\section*{Descent and error of the frozen-exchange loop: silicon with HSE06}

\subsection*{Problem}

\textbf{Lecturer.} A finite sample of silicon with fixed nuclei is treated with HSE06, whose fraction of screened exchange is $a=0.25$. The outer loop freezes the exchange operator at the density matrix $P_k$, and an inner loop minimises the resulting energy to give $P_{k+1}$.

For numbers, model the sample as independent, identical bonds. Each has two orthonormal sites, coupled by a matrix element $-t$, and two electrons of opposite spin in one real orbital. The Hartree and semilocal energies are taken as constant. The screened interaction has the assumed integrals $U=6$~eV on a site and $V=3$~eV between the sites; integrals containing their overlap density are set to zero. The converged bonding--antibonding splitting $\Delta$ is assumed equal to the compiled direct gap of Si, 3.35~eV (Tiago 2004). The density matrix per spin is
\begin{equation}
p(\theta)=\frac12\begin{pmatrix}1+\sin\theta&\cos\theta\\ \cos\theta&1-\sin\theta\end{pmatrix},
\label{eq:p}
\end{equation}
and the loop starts from a polarised bond, $\theta_0=0.6$~rad.

(a) Show for the general functional that an outer step cannot raise the energy. (b) Derive an estimate of the remaining error. (c) Take four steps in the model, estimate the error, and find how many steps bring it below $\tau=0.001$~meV per bond.

\subsection*{(a) Descent}

\textbf{Student.} The inner loop minimises the wrong functional. Why should the true energy go down?

\textbf{Lecturer.} Because that functional lies above the true one and touches it at $P_k$. Write $E(P)=F(P)+E_x(P,P)$, where $F$ contains everything except the screened Fock term. With $x=(\mathbf r,\sigma)$ denoting position and spin,
\begin{equation}
E_x(P,Q)=-\frac a2\iint P(x,x')\,Q(x',x)\,w(|\mathbf r-\mathbf r'|)\,dx\,dx',
\qquad
w(r)=\frac{e^2}{4\pi\varepsilon_0}\frac{\operatorname{erfc}(\omega r)}{r},
\label{eq:ex}
\end{equation}
where $\omega$ is the screening parameter. This form is bilinear and symmetric. For Hermitian $D$ the integrand of $E_x(D,D)$ is $|D(x,x')|^2w$, and $w>0$, so $E_x(D,D)\le0$: the Fock energy is concave. Define
\begin{equation}
d(P,Q)=E_x(P,Q)-\tfrac12\left[E_x(P,P)+E_x(Q,Q)\right]=-\tfrac12E_x(P-Q,P-Q)\ge0 .
\label{eq:d}
\end{equation}
Freezing the exchange operator at $Q$ replaces the Fock energy by its tangent there:
\begin{equation}
G(P;Q)=F(P)+2E_x(P,Q)-E_x(Q,Q)=E(P)+2d(P,Q).
\label{eq:G}
\end{equation}

\textbf{Student.} But my density matrices are projectors, which do not form a convex set, and $F$ need not be convex either.

\textbf{Lecturer.} Neither property was used. Equation~\eqref{eq:G} is an identity for any two Hermitian matrices. Put $d_k=d(P_{k+1},P_k)$. Since $P_k$ is itself a candidate in the inner minimisation,
\begin{equation}
E(P_{k+1})+2d_k=G(P_{k+1};P_k)\le G(P_k;P_k)=E(P_k).
\label{eq:descent}
\end{equation}
The energy falls by at least $2d_k$.

\textbf{Student.} And if I stop the inner loop early?

\textbf{Lecturer.} Equation~\eqref{eq:descent} survives provided the returned matrix is admissible and $G$ has not risen above its starting value. If $E$ is bounded below by $E_{\min}$, summing over the steps gives $2\sum_kd_k\le E(P_0)-E_{\min}$, so $d_k\to0$.

\subsection*{(b) Remaining error}

\textbf{Student.} Then I shall quote $d_k$ as my error.

\textbf{Lecturer.} By Eq.~\eqref{eq:d} it measures the squared length of a step. To get the distance still to go, suppose that the inner loops are converged and that the iterates approach a local minimum of energy $E_*$ with positive definite Hessian $H$. Let $u$ and $v$ be real coordinates of $P$ and $Q$ measured from that minimum. To second order,
\begin{equation}
E=E_*+\tfrac12u^{T}Hu,\qquad 2d=\tfrac12(u-v)^{T}B\,(u-v),
\label{eq:quad}
\end{equation}
with $B$ positive semidefinite because $d\ge0$. Minimising $G=E+2d$ over $u$ gives $(H+B)u_{k+1}=Bu_k$.

As $H+B$ is positive definite, we can choose coordinates in which it is the unit matrix and $B$ is diagonal, with entries $\lambda_i$. Then $H$ has entries $1-\lambda_i$, so $0\le\lambda_i<1$, and each step multiplies mode $i$ by $\lambda_i$. For the remaining error $R_k=E(P_k)-E_*$ we obtain
\begin{equation}
R_{k+1}=\tfrac12\sum_i(1-\lambda_i)\lambda_i^2u_{k,i}^2,\qquad
2d_k=\tfrac12\sum_i\lambda_i(1-\lambda_i)^2u_{k,i}^2 .
\label{eq:modes}
\end{equation}
Each term of the first sum is $\lambda_i/(1-\lambda_i)$ times its partner in the second. This factor increases with $\lambda_i$, so with $\lambda=\max_i\lambda_i$, to this order,
\begin{equation}
R_{k+1}\le\frac{2\lambda}{1-\lambda}\,d_k .
\label{eq:err}
\end{equation}
Equality holds for a single mode, and then $d_k$ understates the error when $\lambda>1/3$.

\textbf{Student.} I do not know $\lambda$, and I do not want to build a Hessian.

\textbf{Lecturer.} Each step multiplies term $i$ of $d_k$ by $\lambda_i^2$, so $d_k/d_{k-1}$ is a weighted mean of the $\lambda_i^2$. Hence
\begin{equation}
\hat\lambda=\sqrt{d_k/d_{k-1}}\le\lambda ,
\label{eq:ratio}
\end{equation}
again with equality for a single mode. With several modes $\hat\lambda$ can lie below $\lambda$, so inserting it in Eq.~\eqref{eq:err} turns the bound into an estimate.

\subsection*{(c) The silicon bond model}

\textbf{Student.} That rests on a quadratic expansion, and our bond starts polarised. I want to see the nonlinear iteration.

\textbf{Lecturer.} Take all energies per bond. Up to a constant, $F=-2t\cos\theta$. Summing over both spins, with $w_{11}=w_{22}=U$ and $w_{12}=w_{21}=V$, Eqs.~\eqref{eq:p} and \eqref{eq:ex} give
\begin{equation}
E_x(\theta,\phi)=-a\sum_{ij}w_{ij}\,p_{ij}(\theta)\,p_{ji}(\phi)
=-\frac a2\left[U(1+\sin\theta\sin\phi)+V\cos\theta\cos\phi\right].
\end{equation}
The exchange operator frozen at $\phi$ has elements $-aw_{ij}p_{ij}(\phi)$. At $\phi=0$ it shifts both sites equally and changes the coupling to $-(t+aV/2)$, so $\Delta=2t+aV$. Thus $aU=1.50$~eV, $aV=0.750$~eV and $2t=\Delta-aV=2.60$~eV. The energy measured from $\theta=0$ is
\begin{equation}
R(\theta)=(1-\cos\theta)\left[2t-\frac a2(U-V)(1+\cos\theta)\right].
\label{eq:R}
\end{equation}
Since $U>V$, the bracket is at least $\Delta-aU=1.85$~eV. This is positive, so $\theta=0$ is the ground state of the model.

The part of $G$ that depends on $\theta$ is $-(2t+aV\cos\theta_k)\cos\theta-aU\sin\theta_k\sin\theta$. Because $2t>aV$, its minimum has $|\theta|<\pi/2$, and
\begin{equation}
\tan\theta_{k+1}=\frac{aU\sin\theta_k}{2t+aV\cos\theta_k}.
\label{eq:map}
\end{equation}
Equation~\eqref{eq:d} becomes
\begin{equation}
d_k=\frac a4\left[U(\sin\theta_{k+1}-\sin\theta_k)^2+V(\cos\theta_{k+1}-\cos\theta_k)^2\right].
\end{equation}
Four steps give:

\begin{center}
\begin{tabular}{ccccc}
\hline
$k$ & $\theta_k$ (rad) & $R_k$ (meV) & $R_k-R_{k+1}$ (meV) & $2d_k$ (meV)\\
\hline
0 & 0.6000 & 335 & 273 & 79.7\\
1 & 0.2573 & 61.3 & 49.2 & 15.0\\
2 & 0.1143 & 12.1 & 9.67 & 2.98\\
3 & 0.0511 & 2.41 & 1.93 & 0.597\\
4 & 0.0229 & 0.484 & & \\
\hline
\end{tabular}
\end{center}

Every drop exceeds $2d_k$, in agreement with Eq.~\eqref{eq:descent}.

\textbf{Student.} The column $R_k$ uses the known minimum. Can you recover its last entry without it?

\textbf{Lecturer.} Equations~\eqref{eq:ratio} and \eqref{eq:err} need just the last two values of $d_k$:
\begin{equation}
\hat\lambda=\sqrt{\frac{ 0.2984\ \mathrm{meV} }{ 1.492\ \mathrm{meV} }}=0.4473,
\qquad
R_4\approx 1.62\times 0.298\ \mathrm{meV}=0.483\ \mathrm{meV}.
\end{equation}
This agrees with the table to within one percent, whereas $d_3$ alone is too small by a factor of 1.62. For comparison, the second derivatives in Eq.~\eqref{eq:quad} are $H=\Delta-aU$ and $B=aU$, so $\lambda=aU/\Delta=0.4478$.

Each further step multiplies the error by about $\hat\lambda^2$. Reaching $\tau$ therefore takes a total of $n$ steps with
\begin{equation}
n>4+\frac{\ln\left( 0.483\ \mathrm{meV}/0.001\ \mathrm{meV} \right)}{2\ln(1/\hat\lambda)}=7.84.
\end{equation}
Continuing Eq.~\eqref{eq:map} and evaluating Eq.~\eqref{eq:R} confirms this: $R_7=0.00390$~meV lies above $\tau$, and $R_8=0.00078$~meV lies below it. The model needs 8 outer steps.

The plot below follows the error $R_k$ of the nonlinear iteration from $\theta_0=0.6$~rad, together with the estimate of $R_4$ extended in both directions by a factor $\hat\lambda^2=0.200$ per step. The errors lie close to this straight line on the logarithmic scale and first fall below $\tau$ at $k=8$. The values $d_{k-1}$ fall at nearly the same rate but understate the error at every step.

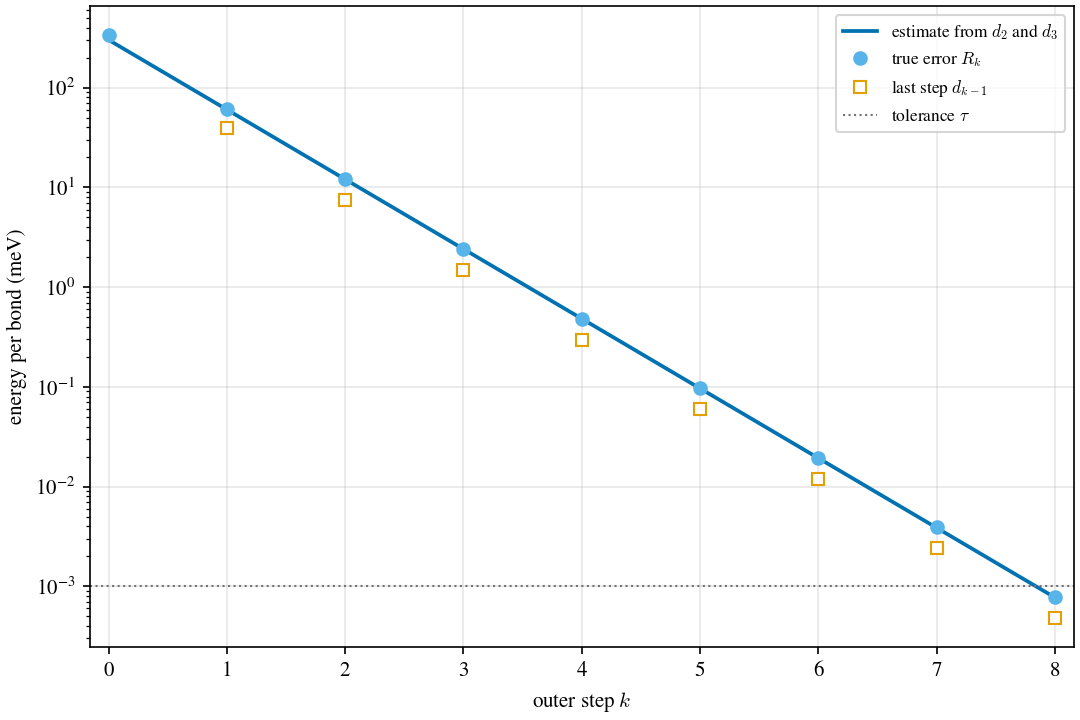

